# Counting rule for triangular pits and islands on wurtzite $(0\,0\,0\,1)$ and zinc blende (111)A

## Result and conventions

The $(0\,0\,0\,1)$ face of wurtzite and the (111)A face of zinc blende are taken with a complete outer cation layer in which each cation has one broken bond. ZnSe(111)A supplies the numerical case. A cell means the $1\times1$ surface cell, which holds one outer cation, and $a_s$ is its edge. The result has four parts.

1. A pit one bilayer deep, with $n$ missing cations along each side and anion-terminated edges, lacks $n(n+1)/2$ cations and $n(n-1)/2$ anions. The net loss is $n$ cations.
2. The polar face is compensated by one such pit per $N=4n$ cells.
3. The step length per area is then $\sqrt3/(2a_s)$, whatever the value of $n$.
4. Equal, separate pits in one bilayer can meet this condition for $n\le5$. The area of the pits alone would give the weaker bound $n\le7$. Larger pits need further compensating features, such as smaller pits nested on their floors.

A triangular island with $m$ anions along each side and anion-terminated edges has a net excess of $m$ anions and obeys the same rule with $n$ replaced by $m$.

Step length is counted as $na_s$ per side, hence $3na_s$ per pit. Densities are averages over a large terrace.

## Common geometry

Let $\mathbf a_1,\mathbf a_2$ be surface lattice vectors of length $a_s$ at 60° to each other. The outer cations sit at $i\mathbf a_1+j\mathbf a_2$ and carry the label $(i,j)$. The anion $(i,j)$ of the same bilayer is bonded to the three outer cations $(i,j)$, $(i+1,j)$, $(i,j+1)$ and to one cation directly below it.

The pit takes away the cations with
$$i\ge0,\qquad j\ge0,\qquad i+j\le n-1 .$$
An anion leaves with them if this pit removes all three of its outer cations. The removed anions therefore have $i,j\ge0$ and $i+j\le n-2$.

Two pits must not claim the same cation. For a separation $(a,b)$ of their origins define
$$h(a,b)=\max(|a|,|b|,|a+b|).$$
If two members of the triangle differ by $(a,b)$, then $h\le n-1$. Conversely, if $h\le n-1$, the cations $(\max(a,0),\max(b,0))$ and $(\max(-a,0),\max(-b,0))$ both belong to the triangle and differ by $(a,b)$. Equal pits of the same orientation are thus disjoint exactly when $h\ge n$ for every pair.

## First derivation: bonds and electrons

**Atoms removed.** Row $j$ of the pit contains $n-j$ cations and $n-1-j$ anions, with $j=0,\dots,n-1$. Summation gives
$$C_n=\sum_{j=0}^{n-1}(n-j)=\frac{n(n+1)}2,\qquad A_n=\sum_{j=0}^{n-1}(n-1-j)=\frac{n(n-1)}2 ,$$
so that $C_n-A_n=n$.

**Broken bonds.** Each removed cation had three bonds to anions of its bilayer, and each removed anion had three bonds to removed cations. The number of bonds cut between removed cations and remaining anions is
$$3C_n-3A_n=3n .$$
For an isolated pit these bonds belong to $3n$ edge anions, $n$ on each side, with one broken bond apiece.

The pit also changes the number of broken cation bonds. It removes $C_n$ outer cations, each with one broken bond, and each removed anion uncovers one cation below. On $N$ cells there remain
$$N-C_n+A_n=N-n$$
broken cation bonds.

**Electron balance.** A group-II cation shares two valence electrons among four bonds and supplies $1/2$ electron to each. A group-VI anion supplies $6/4=3/2$. Compensation means that every broken cation bond is empty and every broken anion bond holds two electrons. The former releases $1/2$ electron and the latter takes up $1/2$, so
$$\tfrac12(N-n)=\tfrac12(3n)\quad\Longrightarrow\quad N=4n .$$

**Step length.** A cell has the area $\Omega=\sqrt3\,a_s^2/2$. The step length per area is
$$\ell=\frac{3na_s}{4n\,\Omega}=\frac{\sqrt3}{2a_s}.$$
The side $n$ cancels.

**Largest pit.** Treat $a$ and $b$ as continuous coordinates, so that one cell has unit area, and draw the hexagon $h\le n/2$ around the origin of each pit. Since $h$ is a norm and disjoint pits have $h\ge n$, the interiors of these hexagons do not overlap. The region $h\le r$ has the area
$$2\int_0^r da\int_{-r}^{r-a}db=3r^2 ,$$
which is $3n^2/4$ for $r=n/2$. Hence
$$4n\ge\frac{3n^2}4\quad\Longrightarrow\quad n\le\frac{16}3 ,$$
and the largest integer is $n=5$.

Each side up to this limit can be realised. For $n\le4$, pits repeated by $n\mathbf a_1$ and $4\mathbf a_2$ occupy $4n$ cells each and have $h\ge n$. For $n=5$, give cation $(i,j)$ the label $i+12j$ modulo 19 and place pit origins on sites with label 0. The five rows of a pit carry the labels 0–4, 12–15, 5–7, 17–18 and 10. No label occurs twice, so the pits are disjoint, with one origin per 19 cells. Leaving one origin in 20 without a pit gives the required average of 20 cells per pit.

**Islands and nesting.** An island has $m(m+1)/2$ anions, each on top of a terrace cation. It is oriented so that its $m(m-1)/2$ cations each bind three island anions. It leaves $N-m$ broken cation bonds and creates $3m$ broken anion bonds, which gives $N=4m$. Disjoint islands obey the same separation rule as pits.

The floor of a pit is again a terrace of cations with one broken bond each. A smaller pit of side $m$ that lies wholly on this floor lowers the number of broken cation bonds by $m$ and adds $3m$ broken anion bonds. For pits on all levels, with sides $n_k$,
$$N=4\sum_k n_k .$$

## Second derivation: charge and electric field

**Net charge of a pit.** Assign the charge $+q$ to each cation and $-q$ to each anion. Pair every removed anion $(i,j)$ with the removed cation of the same label. The cations left without a partner are those with $i+j=n-1$, and there are $n$ of them. The pit therefore changes the surface charge by $-nq$.

The separate numbers follow from a recursion. The removed anions form a triangle of side $n-1$, so $A_n=C_{n-1}$. The pairing then gives $C_n=C_{n-1}+n$ with $C_0=0$. The solution is $C_n=n(n+1)/2$, and $A_n=n(n-1)/2$.

**Field-free interior.** Let $d_1$ be the distance between the cation and anion planes within a bilayer, and $d_2$ the distance from the anion plane to the next cation plane below. With the cubic lattice constant $a_0$, projection of the bonds on [111] gives
$$d_1=\frac{\sqrt3\,a_0}{12},\qquad d_2=\frac{\sqrt3\,a_0}{4}=3d_1 .$$
Ideal wurtzite, with $c/a=\sqrt{8/3}$ and $u=3/8$, has the same ratio.

Average the charge laterally and let $z$ point outwards. The field in the vacuum above is zero. By Gauss's law the field at a given depth is
$$E_z=-\frac{Q_{\text{above}}}{\varepsilon_0\Omega},$$
where $Q_{\text{above}}$ is the charge per cell above that depth. Let $s$ be this charge at a gap between two bilayers deep in the crystal. Going down through one period, the charge above is $s$ over the distance $d_2$ and $s+q$ over the distance $d_1$. The mean field vanishes if
$$s\,d_2+(s+q)\,d_1=0\quad\Longrightarrow\quad s=-q\,\frac{d_1}{d_1+d_2}=-\frac q4 .$$

An intact face consists of neutral bilayers and has $s=0$, so its potential changes by the same amount in each successive bilayer. One pit per $N$ cells gives $s=-nq/N$. The condition becomes $N=4n$.

The sign and the factor can be tested on a slab of $M$ bilayers with the extra charge $-q/4$ per cell on the top cation plane and $+q/4$ on the bottom anion plane. Its dipole moment per cell is
$$Mqd_1-\frac q4(4M-3)d_1=\frac34\,qd_1 ,$$
which does not grow with $M$.

**Step length.** A pit carries $-nq$ on a step of length $3na_s$, which amounts to $-q/(3a_s)$ per length. The face needs $-q/(4\Omega)$ per area. The quotient is
$$\ell=\frac{q/(4\Omega)}{q/(3a_s)}=\frac{3a_s}{4\Omega}=\frac{\sqrt3}{2a_s}.$$

**Largest pit.** The missing cations of disjoint pits must fit into the available cells:
$$\frac{n(n+1)}2\le4n\quad\Longrightarrow\quad n\le7 .$$
This leaves $n=6$ and $n=7$ to be examined. Attach to each pit origin a window of sites:

- for $n=6$, the sites with $0\le i,j\le5$ and $2\le i+j\le7$;
- for $n=7$, the sites with $0\le i,j\le6$ and $3\le i+j\le9$.

Any two sites of a window differ by $h\le n-1$. If the windows of two pits shared a site, their origins would also differ by $h\le n-1$ and the pits would overlap. The windows of disjoint pits are therefore disjoint. They contain 27 and 37 sites, whereas compensation allows 24 and 28 cells. Both sizes are excluded, and $n\le5$ remains.

The $4n$ cells allotted to each pit are compared with the number of missing cations and with the lower bound $3n^2/4$ for equal, disjoint pits of one orientation in one bilayer; $n$ is drawn as a continuous variable. The allotted cells suffice for the missing cations up to $n=7$, but they fall below the bound for disjoint pits beyond $n=16/3$.

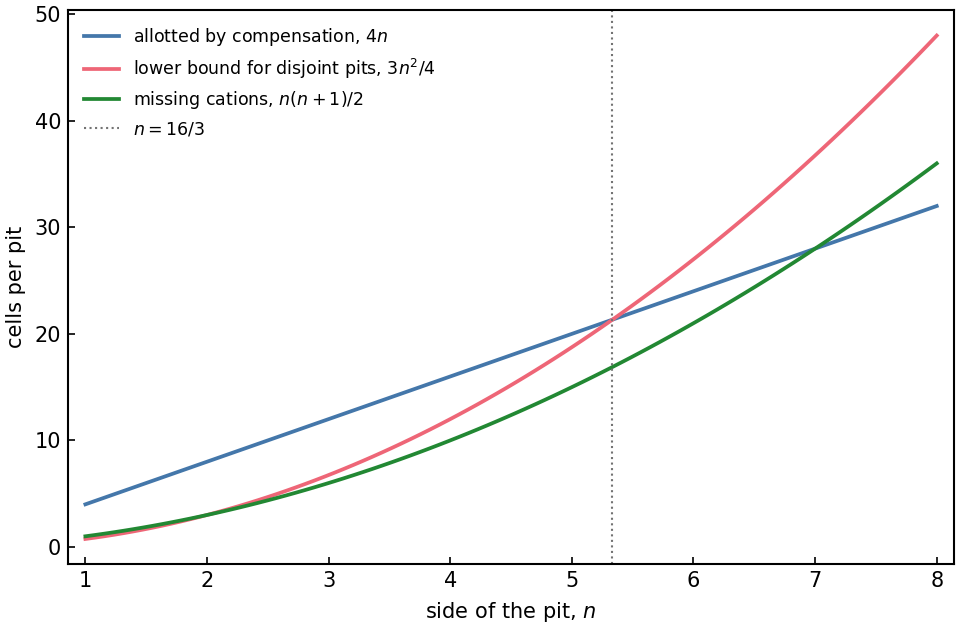

**Islands and nesting.** An island of side $m$ adds the charge $-mq$. A nested pit of side $m$ does the same, since $s$ includes all charge above the chosen gap, irrespective of its height. The condition $s=-q/4$ again gives $N=4\sum_k n_k$.

Pits with $n=6$ show how nesting restores the balance. Translations by $3\mathbf a_1+3\mathbf a_2$ and $-6\mathbf a_1+3\mathbf a_2$ keep them disjoint, with 27 cells per pit. The required sum of sides is 6.75 per outer pit. A single-cation pit, $m=1$, on the floor of three out of four outer pits supplies the missing 0.75.

In zinc blende successive bilayers are related by a translation, so a nested pit points the same way as the outer one. In wurtzite they are related by a $6_3$ screw operation, which turns the triangle by 60°, and the nested pit is inverted.

## Values for ZnSe(111)A

The compiled lattice constant is $a_0=$ 5.6676 Å at room temperature (Albrecht 1997). For the bulk-terminated lattice, $a_s=a_0/\sqrt2=$ 4.01 Å and $\Omega=$ 13.9 Å². Compensation then requires

- a net loss of $1/(4\Omega)=$ 1.80 cations per nm²;
- a step length of $\ell=$ 2.16 nm per nm².

A pit with $n=5$ has a side of 2.00 nm. The table compares the cells allotted to each pit with the lower bound for disjoint pits, which is $3n^2/4$ rounded up to an integer.

| $n$ | cations removed | anions removed | cells allotted, $4n$ | lower bound for disjoint pits |
|---|---|---|---|---|
| 1 | 1 | 0 | 4 | 1 |
| 3 | 6 | 3 | 12 | 7 |
| 5 | 15 | 10 | 20 | 19 |
| 6 | 21 | 15 | 24 | 27 |
| 7 | 28 | 21 | 28 | 37 |

## What each route assumes

**Both routes** assume perfect triangles with the stated edge termination. They also assume that no adsorbates or other charged defects take part in the compensation. The size limit refers to equal, disjoint pits of one orientation in one bilayer. An anion whose outer cations are removed by different pits is taken to stay in place.

**The first route** assumes fourfold coordination, two-electron bonds and the valences II and VI. Broken anion bonds are filled and broken cation bonds are empty. Interplanar distances do not enter, so the factor 4 is unaffected by a strain that preserves the bonding network.

**The second route** assumes that all ions, including those at steps, keep the charges $\pm q$. The value of $q$ cancels. The field outside the crystal is zero, which for a neutral slab requires the opposite compensating charge on the other face. The factor 4 rests on $d_2=3d_1$ in the interior. For wurtzite with a general internal parameter $u$, the distances are $d_1=(1/2-u)c$ and $d_2=uc$, and the same condition gives $N=n/(1-2u)$. Vertical relaxation of the surface ions leaves $s$ unchanged and does not alter the rule.

Neither route contains a step energy. The balance fixes the sum of the pit sides per area and leaves the choice among the permitted values of $n$ open.